## How does the golden-rule internal conversion rate scale with each parameter?

For $S_1\to S_0$ in naphthalene I start from the nuclear kinetic-energy coupling through one undisplaced promoting mode $p$, which gives

$$k=\pi\hbar^2\omega_pR_p^2\left[(n_p+1)F(\Delta E-\hbar\omega_p)+n_pF(\Delta E+\hbar\omega_p)\right],\qquad R_p=\frac{\langle f|\partial U/\partial Q_p|i\rangle}{E_i-E_f}.$$

Which dimensionless groups control $k$? What are its limits and leading corrections, where are the crossovers, and what numbers follow?

---

## Answer

### Premises and origin of the prefactor

$Q_p$ is mass-weighted, $n_p=1/(e^{\hbar\omega_p/k_BT}-1)$, and $R_p$ is constant (Condon approximation). Mode $p$ has the same frequency and equilibrium position in both states. I set $E_i-E_f=\Delta E>0$ and keep the first-derivative coupling $-\hbar^2R_p\,\partial/\partial Q_p$.

Since $\partial/\partial Q_p=\sqrt{\omega_p/2\hbar}\,(a-a^\dagger)$, the squared matrix elements are $(\omega_p/2\hbar)(n+1)$ upward and $(\omega_p/2\hbar)n$ downward. Multiplying by $(2\pi/\hbar)\hbar^4R_p^2$ and averaging thermally gives the stated rate.

Define the vibronic energy $v=|\langle f|\partial U/\partial Q_p|i\rangle|\sqrt{\hbar/2\omega_p}$. Then $R_p^2=2\omega_pv^2/(\hbar\Delta E^2)$, and

$$k=\frac{2\pi}{\hbar}V^2\left[(n_p+1)F_-+n_pF_+\right],\qquad V=v\,\frac{\hbar\omega_p}{\Delta E},\quad F_\pm=F(\Delta E\pm\hbar\omega_p).$$

For $F$, take one accepting mode of frequency $\omega_a$, equal in both states, with Huang–Rhys factor $S$ and thermal occupation $n_a$. The weight for a net gain of $m$ quanta is

$$W_m=e^{-S(2n_a+1)}\left(\frac{n_a+1}{n_a}\right)^{m/2}I_m\!\left(2S\sqrt{n_a(n_a+1)}\right)\;\xrightarrow{T\to0}\;\frac{e^{-S}S^m}{\Gamma(m+1)}.$$

As a model of the quasi-continuum, each line is spread over one spacing and $m$ is continued to real values: $F(E)=W_{E/\hbar\omega_a}/\hbar\omega_a$.

### Dimensional analysis

With $M=\Delta E/\hbar\omega_a$, $q=\omega_p/\omega_a$ and $m_\pm=M\pm q$,

$$\frac{k}{\omega_a}=2\pi\left(\frac{v}{\Delta E}\right)^2q^2\left[(n_p+1)W_{m_-}+n_pW_{m_+}\right].$$

The groups are $v/\Delta E$, $M$, $q$, $S$ and $\theta=k_BT/\hbar\omega_a$. The coupling $v$ enters as $v^2$ throughout, so within the golden rule it has neither a correction nor a crossover.

### Temperature

**Promoting mode.** Keep the accepting mode cold and let $r=F_+/F_-$. Then

$$\frac{k(T)}{k(0)}=1+(1+r)n_p.$$

With $x=\hbar\omega_p/k_BT$, the two ends are

$$x\gg1:\ 1+(1+r)e^{-x},\qquad x\ll1:\ \frac{1+r}{x}+\frac{1-r}{2}+\frac{(1+r)x}{12}.$$

Thermal and spontaneous parts are equal when $(1+r)n_p=1$, hence at $k_BT_p=\hbar\omega_p/\ln(2+r)$.

**Accepting mode.** Expanding the Bessel function to first order in $n_a$ gives

$$W_m(T)=W_m(0)\left[1+c\,n_a\right],\qquad c=m-2S+\frac{S^2}{m+1}.$$

For $c>0$ this correction reaches one at $k_BT_a=\hbar\omega_a/\ln(1+c)$. At the hot end, the large-argument Bessel expansion gives

$$W_m=\frac{1}{\sqrt{4\pi S\theta}}\left[1-\frac{(m-S)^2-\frac14}{4S\theta}+\dots\right].$$

For $|m-S|\gg\frac12$ and $(m-S)^2\gg4S$ the crossover is $k_BT\approx(E-\lambda)^2/4\lambda$, with $E=m\hbar\omega_a$ and $\lambda=S\hbar\omega_a$. When both modes are hot, $n_p\propto T$ and $F\propto T^{-1/2}$, so $k\propto T^{1/2}$.

### Energy gap

At $T=0$ the logarithmic slope of $F$ is

$$-\hbar\omega_a\frac{d\ln F}{dE}=\psi(m+1)-\ln S=\ln\frac mS+\frac1{2m}+\dots$$

where $\psi$ is the digamma function. For large $m$, Stirling's series gives the gap law with its first correction:

$$W_m=\frac{e^{-S}}{\sqrt{2\pi m}}\exp\!\left[-m\left(\ln\frac mS-1\right)\right]\left(1-\frac1{12m}+\dots\right).$$

The rate carries a further factor $\Delta E^{-2}$ at fixed $v$. The decline of $F$ starts at its maximum, $\psi(m+1)=\ln S$.

At the small-gap end $\Delta E\to\hbar\omega_p$ from above, the promoting quantum takes the whole gap. There $m_-\to0$ and

$$W_{m_-}=e^{-S}\left[1+m_-(\ln S+\gamma_E)+\dots\right],$$

with $\gamma_E$ Euler's constant.

### Displacement of the accepting mode

At $T=0$, $d\ln k/d\ln S=m_--S$. For small $S$ this gives $k\propto S^{m_-}(1-S+\dots)$. The maximum lies at $S=m_-$, which separates growth from decline; for $S\gg m_-$ the factor $e^{-S}$ dominates the power.

For large $S$ with $\delta=m-S$ of order $\sqrt S$, expanding $\ln W_m$ gives a Gaussian with a skewness correction:

$$W_m=\frac{e^{-\delta^2/2S}}{\sqrt{2\pi S}}\left[1+\frac{\delta^3}{6S^2}-\frac{\delta}{2S}+\dots\right].$$

### Promoting frequency

Hold $R_p$ fixed and the accepting mode cold, and write $g=\psi(M+1)-\ln S$. For $\omega_p\to0$ at fixed $T$, the factor $\omega_p$ cancels against $n_p$:

$$k=2\pi\hbar R_p^2k_BT\,F(\Delta E)\left[1+\frac{x^2}{12}+\frac{gqx}{2}+\frac{g^2-\psi'(M+1)}{2}q^2+\dots\right].$$

The linear terms have cancelled. At $T=0$ instead,

$$k\propto\omega_p\,e^{\,gq-\psi'(M+1)q^2/2+\dots}.$$

For $g>0$ two scales follow: $\hbar\omega_p=k_BT$ for the thermal factor, and $\hbar\omega_p=\hbar\omega_a/g$, where the reduced gap contributes a leading factor $e$. The large end, $\hbar\omega_p\to\Delta E$, is again $m_-\to0$.

The ratio of the two channels follows from the same expansion:

$$\ln r=-2gq-\frac{q^3}{3}\psi''(M+1)+\dots$$

### Numbers for a naphthalene-type model

All molecular parameters here are assumed: $\Delta E$ = 4 eV, $\hbar\omega_p$ = 60 meV, $\hbar\omega_a$ = 350 meV, $S$ = 1 and $v$ = 100 meV. The results belong to this model. The temperature is 300 K.

| Quantity | Value |
|---|---|
| $M$ and $q$ | 11.4 and 0.171 |
| Effective coupling $V$ | 1.50 meV |
| $F_-$ at $T=0$ | 1.40 × 10⁻⁸ eV⁻¹ |
| Channel ratio $r$ | 0.427 |
| $k(0)$ | 301 s⁻¹ |
| $k$ at 300 K | 348 s⁻¹ |
| Promoting-mode crossover $T_p$ | 785 K |
| Accepting-mode crossover $T_a$, from $m_-$ | 1740 K |
| Frequency crossover $\hbar\omega_a/g$ | 141 meV |
| Displacement at maximum $k(0)$ | $S$ = 11.3 |
| Gap at which $F_-$ peaks | 0.222 eV |

Heating from zero to 300 K multiplies the rate by 1.16. The promoting mode supplies this change: the accepting-mode correction $c\,n_a$ is 1.2 × 10⁻⁵. Even at $T_p$ that correction is 0.053, which supports the cold-mode premise used to locate $T_p$.

The hot accepting-mode regime would require $k_BT$ near 9.21 eV, which exceeds $\Delta E$. The model therefore sits on the cold side of every thermal crossover.

Temperature is varied in the plot of $k(T)/k(0)$, with $\Delta E$ = 4 eV, $\hbar\omega_p$ = 60 meV, $\hbar\omega_a$ = 350 meV and $S$ = 1 held fixed; the coupling $v$ cancels in this ratio. The full result stays close to the cold-accepting-mode formula up to about $T_p$, then rises clearly above it around $T_a$, where the accepting mode adds its own thermal enhancement.

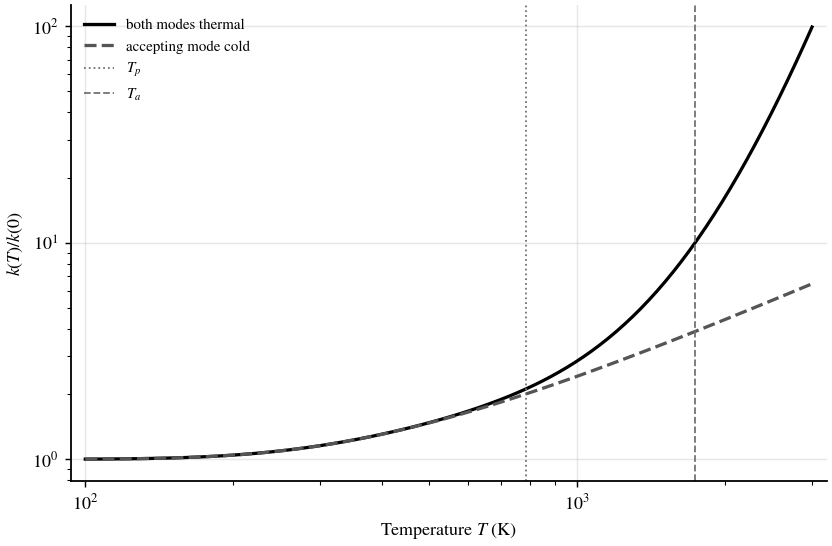

At $T=0$ the rate is more sensitive, in relative terms, to $\Delta E$ and $S$ than to $v$. At fixed $v$, raising $\Delta E$ by 0.1 eV multiplies $k$ by 0.469. The local power of $S$ is 10.3, whereas the power of $v$ is 2.